# Margin comments: relaxation damping and the K-factor limit

**On "the rate equations".** Model a III–V-on-silicon microring laser with one mode and one lasing direction:

$$\dot N=P-\frac{N}{\tau}-v_gGS,\qquad \dot S=\Gamma v_gGS-\frac{S}{\tau_p},\qquad G=\frac{a(N-N_{tr})}{1+\epsilon S}.$$

$N$ is the carrier density in the active volume, $S$ the photon density in the mode volume, $\Gamma$ the ratio of these volumes, $P$ the pump rate density and $a$ the differential gain before compression. Spontaneous emission into the mode and electrical parasitics are left out.

**Wrong attempt: "the damping comes from the cavity".** This attempt is wrong. It sets

$$\delta G=a\,\delta N .$$

Steady lasing gives $\Gamma v_gG=1/\tau_p$, so

$$\gamma=\frac1\tau+v_gaS,\qquad \omega_R^2=\frac{v_gaS}{\tau_p},\qquad K=4\pi^2\tau_p .$$

At 1550 nm, an assumed loaded quality factor $Q=$ 5000 gives $\tau_p=Q\lambda/(2\pi c)=$ 4.11 ps. Hence $K=$ 0.162 ns, and the bound $2\pi\sqrt2/K$, derived below, comes out as 54.7 GHz. **Wrong answer.**

**The symptom.** Made-up readings for this laser give $\gamma=$ 6.9 ns⁻¹ at $f_R=$ 3 GHz and 24.6 ns⁻¹ at 6 GHz. The slope of $\gamma$ against $f_R^2$ is 0.656 ns, more than three times the attempted $K$.

**The faulty line.** It is $\delta G=a\,\delta N$. The gain also depends on $S$:

$$\delta G=\frac{a\,\delta N-\epsilon G\,\delta S}{1+\epsilon S}.$$

**On "linearising gives".** Write $\theta=\epsilon/(v_ga)$ and $u=v_gaS/(1+\epsilon S)$, so that $1/(1+\epsilon S)=1-u\theta$. Then

$$\delta\dot N=\delta P-\left(\frac1\tau+u\right)\delta N-\frac{1-u\theta}{\Gamma\tau_p}\,\delta S,$$

$$\delta\dot S=\Gamma u\,\delta N-\frac{u\theta}{\tau_p}\,\delta S .$$

Minus the trace of this system is the damping; its determinant is $\omega_R^2$:

$$\gamma=\frac1\tau+u\left(1+\frac{\theta}{\tau_p}\right),\qquad \omega_R^2=\frac{u}{\tau_p}\left(1+\frac{\theta}{\tau}\right).$$

Eliminating $u$, with $f_R=\omega_R/2\pi$, gives $\gamma=Kf_R^2+\gamma_0$, where $\gamma_0=1/\tau$ and

$$K=\frac{4\pi^2(\tau_p+\theta)}{1+\theta/\tau}\;\longrightarrow\;4\pi^2\left(\tau_p+\frac{\epsilon}{v_ga}\right)\quad\text{for }\theta\ll\tau .$$

**On "the bandwidth cannot exceed".** The normalised response of $S$ to the pump is $H=\omega_R^2/(\omega_R^2-\omega^2+i\gamma\omega)$. The 3 dB point is defined by $|H|^2=1/2$, which reads

$$\left(1-\frac{\omega^2}{\omega_R^2}\right)^2+\left(\frac{\gamma\omega}{\omega_R^2}\right)^2=2 .$$

The first square is not negative, so $\gamma\omega/\omega_R^2\le\sqrt2$. Since $\gamma>K\omega_R^2/4\pi^2$,

$$f_{3\,\mathrm{dB}}<\frac{2\pi\sqrt2}{K}.$$

**Size of the error.** Assume a group index of 3.8, $a=$ 10⁻¹⁵ cm², $\epsilon=$ 10⁻¹⁶ cm³ and $\tau=$ 1 ns. Then $\theta=$ 12.7 ps, which exceeds $\tau_p$: in this model, gain compression contributes more to $K$ than the cavity does. With $\theta/\tau=$ 0.0127 kept in the denominator, $K=$ 0.655 ns, in line with the slope of the readings. The bound is 13.6 GHz; the attempt overstated it by a factor of 4.03.

With gain compression, the 3 dB bandwidth peaks just below its bound and then falls as $f_R$ increases, while the wrong attempt crosses that bound and keeps rising over the range shown. Both curves solve the 3 dB condition as the pump varies $f_R$, with $Q=$ 5000, $\tau=$ 1 ns and the other laser parameters held at the values above; the attempt omits $\epsilon$.

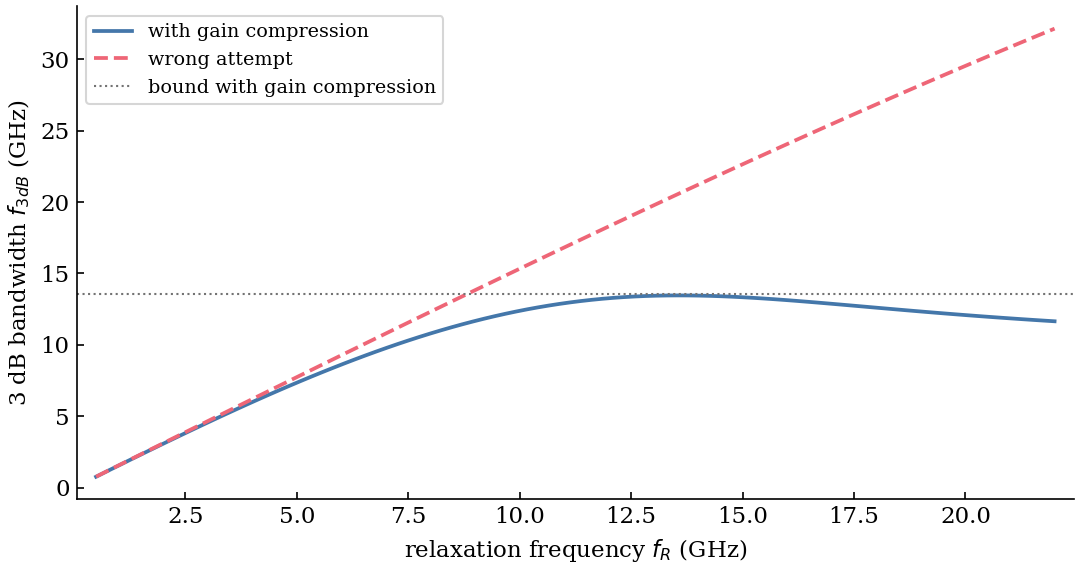

